\section*{Exact timing error from slowed proton exchange}

\subsection*{1. Three states and their rates}

Consider a model of one reactive site in the growth of HfO$_2$ from an amide precursor. A surface hydroxyl stands beside a hafnium-bound amide ligand, and one proton can move between them. In state $A$ the proton is on the hydroxyl oxygen. In state $B$ it is on the amide nitrogen, so the ligand has become a bound amine. In state $C$ the amine has left the surface. The gas is swept away, and the model therefore has no path from $C$ back to $B$:
\begin{equation}
A \;\rightleftharpoons\; B \;\longrightarrow\; C .
\label{scheme}
\end{equation}
The step $A\to B$ has rate $k_1$, the step $B\to A$ has rate $k_{-1}$, and the step $B\to C$ has rate $k_2$. All three are positive, constant in time and independent of the past. Neighbouring sites do not change them while the site is reacting.

A kinetic Monte Carlo run of this model spends many events on the proton going back and forth when $k_{-1}$ is much larger than $k_2$. To shorten the run, both exchange rates are divided by the same factor $\alpha\ge 1$:
\begin{equation}
k_1\to \frac{k_1}{\alpha},\qquad k_{-1}\to\frac{k_{-1}}{\alpha},\qquad k_2\to k_2 .
\label{scaling}
\end{equation}
The ratio $k_1/k_{-1}$ is unchanged, and so is the exchange equilibrium that it fixes. The question is how much the mean time to reach $C$ changes.

\textbf{Predict.} The equilibrium between $A$ and $B$ is preserved. Does this make the mean reaction time the same as before? Write down yes or no, and a reason, before going on.

The answer will be no for a site that starts in $A$ and yes for a site that starts in $B$. The next four sections show why.

\subsection*{2. Waiting times and exits}

Let a state have exits with rates $r_i$, and let $r=\sum_i r_i$. The probability that no exit has been taken by time $t$ is $e^{-rt}$. The probability density for leaving at time $t$ through exit $i$ is then
\begin{equation}
r_i e^{-rt}=\frac{r_i}{r}\;\bigl(r e^{-rt}\bigr).
\label{factor}
\end{equation}
The first factor is the probability of choosing exit $i$, and the second is the density of the waiting time. Because the density is a product, the choice of exit and the waiting time are independent. The mean waiting time is
\begin{equation}
\int_0^\infty t\,r e^{-rt}\,dt=\frac1r .
\label{wait}
\end{equation}

\textbf{Predict.} What are the mean length of one stay in $A$, the mean length of one stay in $B$, and the probability that a stay in $B$ ends in loss?

State $A$ has one exit, so its mean stay is $1/k_1$. State $B$ has two exits, so its mean stay is $1/(k_{-1}+k_2)$. A stay in $B$ ends in loss with probability
\begin{equation}
p=\frac{k_2}{k_{-1}+k_2}.
\label{p}
\end{equation}

Now let $N$ be the number of visits to $B$ for a site that starts in $A$. At least $n$ visits occur if the first $n-1$ visits all end in a return to $A$, which has probability $(1-p)^{n-1}$. Summing these probabilities gives the mean:
\begin{equation}
\langle N\rangle=\sum_{n=1}^{\infty}(1-p)^{n-1}=\frac1p=1+\frac{k_{-1}}{k_2}.
\label{visits}
\end{equation}
The mean number of visits is finite, and each stay has a finite mean length that does not depend on the exit taken. The mean time to reach $C$ is therefore finite too. This permits the algebra of the next section, where mean times are moved from one side of an equation to the other.

\subsection*{3. The mean reaction time}

Let $m_A$ and $m_B$ be the mean times to reach $C$ from $A$ and from $B$.

\textbf{Predict.} Split each journey into its first stay and whatever follows. Which two equations connect $m_A$ and $m_B$?

From $A$, the site waits for a mean time $1/k_1$ and then stands in $B$:
\begin{equation}
m_A=\frac1{k_1}+m_B .
\label{firstA}
\end{equation}
From $B$, it waits for a mean time $1/(k_{-1}+k_2)$. It then returns to $A$ with probability $1-p$, or it is finished:
\begin{equation}
m_B=\frac{1}{k_{-1}+k_2}+\frac{k_{-1}}{k_{-1}+k_2}\,m_A .
\label{firstB}
\end{equation}
Multiply the second equation by $k_{-1}+k_2$ and insert the first:
\begin{equation}
(k_{-1}+k_2)\,m_B=1+\frac{k_{-1}}{k_1}+k_{-1}m_B .
\end{equation}
The terms $k_{-1}m_B$ cancel, which leaves
\begin{equation}
m_B=\frac{k_1+k_{-1}}{k_1k_2}.
\label{mB}
\end{equation}
Adding $1/k_1=k_2/(k_1k_2)$ gives
\begin{equation}
m_A=\frac{k_1+k_{-1}+k_2}{k_1k_2}.
\label{mA}
\end{equation}

The visit count gives the same result by another path. There is one stay in $A$ before each visit to $B$, so the mean total times spent in the two states are
\begin{equation}
t_A=\frac{\langle N\rangle}{k_1}=\frac{k_{-1}+k_2}{k_1k_2},
\qquad
t_B=\frac{\langle N\rangle}{k_{-1}+k_2}=\frac1{k_2}.
\label{occupation}
\end{equation}
Their sum is $m_A$ as in equation (\ref{mA}). Note that $t_B$ contains neither exchange rate.

\subsection*{4. Slow the exchange}

\textbf{Predict.} Put the replacement (\ref{scaling}) into equation (\ref{mA}). Which terms in the numerator acquire a factor $\alpha$ once the fraction has been cleared?

The substitution gives
\begin{equation}
m_A(\alpha)=\frac{k_1/\alpha+k_{-1}/\alpha+k_2}{k_1k_2/\alpha}
=\frac{k_1+k_{-1}+\alpha k_2}{k_1k_2}.
\label{mAalpha}
\end{equation}
The factor $\alpha$ lands on $k_2$, the one rate that was not changed. Subtracting the original mean time leaves
\begin{equation}
m_A(\alpha)-m_A(1)=\frac{\alpha-1}{k_1}.
\label{extra}
\end{equation}
Division by $m_A(1)$ gives the relative error:
\begin{equation}
\varepsilon(\alpha)=\frac{m_A(\alpha)-m_A(1)}{m_A(1)}
=\frac{(\alpha-1)\,k_2}{k_1+k_{-1}+k_2}.
\label{error}
\end{equation}
No term has been dropped, and no rate has been assumed fast. The result is exact for the model of Section 1.

\textbf{Predict.} Suppose a programmer slows the forward step alone, so that $k_1\to k_1/\alpha$ while $k_{-1}$ stays. Is the error larger or smaller?

Equation (\ref{mA}) now becomes
\begin{equation}
m_A'=\frac{k_1/\alpha+k_{-1}+k_2}{k_1k_2/\alpha}
=\frac{k_1+\alpha(k_{-1}+k_2)}{k_1k_2},
\end{equation}
and the relative error is
\begin{equation}
\varepsilon'(\alpha)=\frac{(\alpha-1)(k_{-1}+k_2)}{k_1+k_{-1}+k_2}.
\label{onesided}
\end{equation}
For $\alpha>1$ this exceeds $\varepsilon(\alpha)$ by the factor $1+k_{-1}/k_2$, which is the mean number of visits $\langle N\rangle$ in the original model. Scaling both directions together removes this factor from the error.

\subsection*{5. Find where the extra time sits}

The extra time $(\alpha-1)/k_1$ is the amount by which one stay in $A$ has been lengthened. Yet every stay in $A$ is longer after the scaling, and a site may make many of them.

\textbf{Predict.} Why does the lengthening of one stay remain, and not that of all of them?

Apply the replacement to the visit count (\ref{visits}). The mean number of visits falls to
\begin{equation}
\langle N\rangle_\alpha=1+\frac{k_{-1}}{\alpha k_2}.
\end{equation}
Each visit is preceded by a stay in $A$ of mean length $\alpha/k_1$, so the mean total time in $A$ is
\begin{equation}
t_A(\alpha)=\frac{\alpha}{k_1}\left(1+\frac{k_{-1}}{\alpha k_2}\right)
=\frac{\alpha}{k_1}+\frac{k_{-1}}{k_1k_2}.
\label{tAalpha}
\end{equation}
The second term belongs to the repeat stays. They are longer by the factor $\alpha$ and fewer by the same factor, so their total is unchanged. The first term belongs to the initial stay. It happens once with or without scaling, and nothing compensates for its greater length. The total time in $B$ remains $1/k_2$.

This explains the case of a site that begins in $B$. It has no initial stay in $A$, and equation (\ref{mB}) gives
\begin{equation}
m_B(\alpha)=\frac{k_1/\alpha+k_{-1}/\alpha}{k_1k_2/\alpha}=m_B(1).
\label{invariant}
\end{equation}
Its mean reaction time has no error for any $\alpha$.

\textbf{Predict.} Let a site start in $A$ with probability $w$ and in $B$ with probability $1-w$. What replaces equation (\ref{error})?

By equation (\ref{firstA}) the mean time is $w/k_1+m_B$. Scaling turns it into $w\alpha/k_1+m_B$. The relative error is thus
\begin{equation}
\varepsilon_w(\alpha)=\frac{(\alpha-1)w/k_1}{w/k_1+m_B}
=\frac{(\alpha-1)\,w k_2}{k_1+k_{-1}+w k_2}.
\label{mixture}
\end{equation}
It is zero at $w=0$ and returns to equation (\ref{error}) at $w=1$. For $\alpha>1$ it grows with $w$, because the derivative of $w/(k_1+k_{-1}+wk_2)$ is $(k_1+k_{-1})/(k_1+k_{-1}+wk_2)^2>0$. A start in $A$ is therefore the worst case among these mixtures.

\subsection*{6. Ask about the spread as well}

\textbf{Predict.} A site that starts in $B$ keeps its mean reaction time. Does it keep the whole distribution of reaction times?

Test this with the variance. Let $\tau_A$ and $\tau_B$ be the random times to reach $C$, and define $F_A(s)=\langle e^{-s\tau_A}\rangle$ and $F_B(s)=\langle e^{-s\tau_B}\rangle$ for $s\ge0$. A waiting time with total exit rate $r$ contributes the factor
\begin{equation}
\int_0^\infty e^{-st}\,r e^{-rt}\,dt=\frac{r}{r+s}.
\end{equation}
Splitting off the first stay, as in Section 3, gives
\begin{equation}
F_A=\frac{k_1}{k_1+s}\,F_B,
\qquad
F_B=\frac{k_{-1}F_A+k_2}{k_{-1}+k_2+s}.
\end{equation}
Insert the second equation into the first and collect $F_A$:
\begin{equation}
F_A\bigl[(k_1+s)(k_{-1}+k_2+s)-k_1k_{-1}\bigr]=k_1k_2 .
\end{equation}
Multiplying out the bracket yields
\begin{equation}
F_A(s)=\frac{k_1k_2}{s^2+(k_1+k_{-1}+k_2)s+k_1k_2}
=\frac1{1+m_As+bs^2},\quad b=\frac1{k_1k_2}.
\label{laplace}
\end{equation}
For small $s$, the logarithm of $\langle e^{-s\tau}\rangle$ begins with $-s\langle\tau\rangle+\frac12s^2\,\mathrm{Var}(\tau)$. Here
\begin{equation}
\ln F_A=-m_As+\left(\tfrac12m_A^2-b\right)s^2+\cdots,
\end{equation}
so the linear term confirms the mean, and the quadratic term gives $\mathrm{Var}(\tau_A)=m_A^2-2b$.

The journey from $A$ is a first stay followed by an independent journey from $B$. The first stay has variance $1/k_1^2$, and variances of independent times add. Hence
\begin{equation}
\mathrm{Var}(\tau_B)=m_A^2-\frac{2}{k_1k_2}-\frac1{k_1^2}
=\frac{(k_1+k_{-1})^2+2k_{-1}k_2}{(k_1k_2)^2}.
\end{equation}
The last step uses $(k_1+k_{-1}+k_2)^2-k_2^2=(k_1+k_{-1})^2+2(k_1+k_{-1})k_2$, from which $2k_1k_2$ is subtracted. After the replacement (\ref{scaling}) the variance is
\begin{equation}
\mathrm{Var}(\tau_B)_\alpha=\frac{(k_1+k_{-1})^2+2\alpha k_{-1}k_2}{(k_1k_2)^2}.
\label{varB}
\end{equation}
It increases with $\alpha$. The answer is no: slower exchange broadens the distribution from $B$ while its mean stays fixed.

\subsection*{7. Choose the factor}

\textbf{Predict.} You accept a relative error $\varepsilon_0$ in the mean time from $A$. How large may $\alpha$ be?

Solve equation (\ref{error}) for $\alpha$:
\begin{equation}
\alpha_0=1+\varepsilon_0\,\frac{k_1+k_{-1}+k_2}{k_2}.
\label{choice}
\end{equation}

The gain can be counted in simulated events. A site that starts in $A$ makes $\langle N\rangle$ forward transfers on average. It makes $\langle N\rangle-1$ returns, because the last visit to $B$ ends in loss, and it makes one loss step. The mean number of events is $2\langle N\rangle$, or after scaling
\begin{equation}
M(\alpha)=2+\frac{2k_{-1}}{\alpha k_2}.
\label{events}
\end{equation}
The part above 2 falls as $1/\alpha$, while the error grows in proportion to $\alpha-1$.

A run that adjusts its rates may have the slowed values at hand. Let $\kappa=(k_1+k_{-1})/\alpha$ be the slowed exchange sum. Equation (\ref{error}) then reads
\begin{equation}
\varepsilon=\frac{(\alpha-1)k_2}{\alpha\kappa+k_2}<\frac{k_2}{\kappa},
\label{bound}
\end{equation}
where the inequality follows from $(\alpha-1)\kappa<\alpha\kappa+k_2$. The loss rate divided by the slowed exchange sum is thus an upper bound on the relative error.

\subsection*{8. Numerical illustration: hydroxyl and amide}

Take the model site at 520 K. Each rate is given the form $k=\nu e^{-E/k_{\mathrm B}T}$ with an assumed common prefactor $\nu$ of 1.0 × 10¹³ s$^{-1}$. The assumed barriers are 0.6 eV for proton transfer from hydroxyl to amide, 0.5 eV for its return, and 0.8 eV for loss of the amine. The results below belong to this model.

The rates are
\begin{center}
\begin{tabular}{ll}
$k_1$ & 1.53 × 10⁷ s$^{-1}$\\
$k_{-1}$ & 1.43 × 10⁸ s$^{-1}$\\
$k_2$ & 1.76 × 10⁵ s$^{-1}$
\end{tabular}
\end{center}
Both exchange rates exceed the loss rate.

\textbf{Predict.} Before reading the table, use equation (\ref{error}) to estimate the error for $\alpha$ equal to 10 and to 100.

\begin{center}
\begin{tabular}{llll}
$\alpha$ & $m_A(\alpha)$ in s & error in \% & mean events $M$\\
1 & 5.854 × 10⁻⁵ & 0 & 1620\\
10 & 5.913 × 10⁻⁵ & 1.00 & 164\\
100 & 6.501 × 10⁻⁵ & 11.0 & 18.2
\end{tabular}
\end{center}

If the forward transfer alone were slowed by the factor 10, equation (\ref{onesided}) would give an error of 813 \%. For a site that starts in $B$, slowing both directions by 100 leaves the mean time at 5.848 × 10⁻⁵ s, but raises the variance by 19.9 \%.

Slowing the exchange by the replacement (\ref{scaling}) is compared with slowing the forward step alone in the plot of mean reaction time against $\alpha$, at 520 K with the prefactor and barriers held at the values above. With both directions slowed, the mean time from $B$ stays constant, while the mean time from $A$ stays close to it at first and rises clearly only at large $\alpha$. With the forward step alone slowed, the mean time from $A$ climbs from the start.

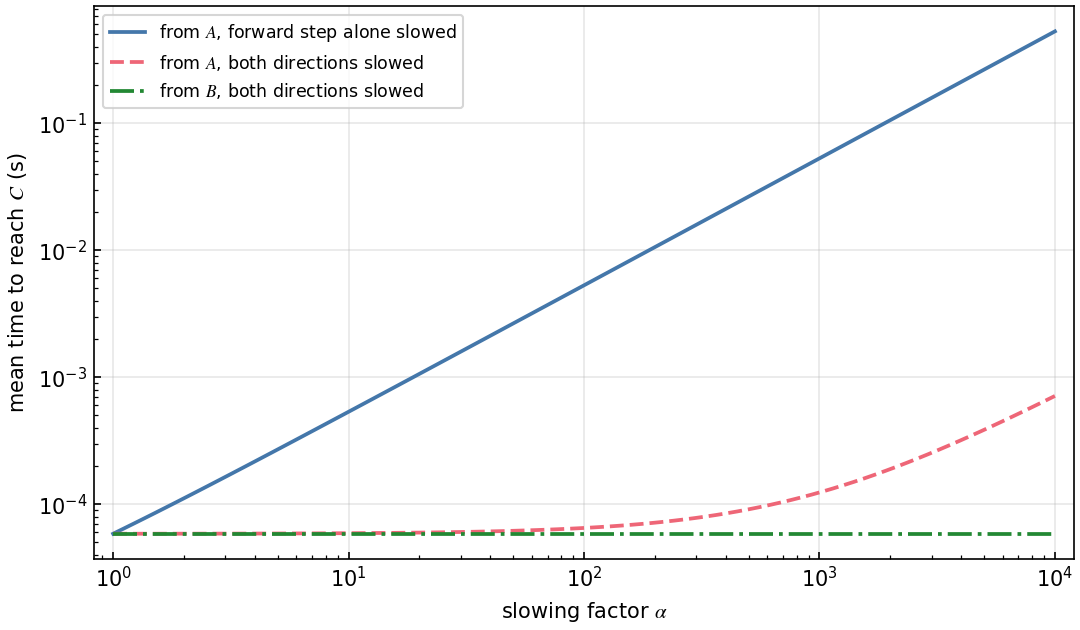

Finally, let the accepted error in $m_A$ be 2 \%. Equation (\ref{choice}) allows $\alpha_0$ to be 18.9, and equation (\ref{events}) then gives a mean of 87.4 events per reaction, compared with 1620 without scaling.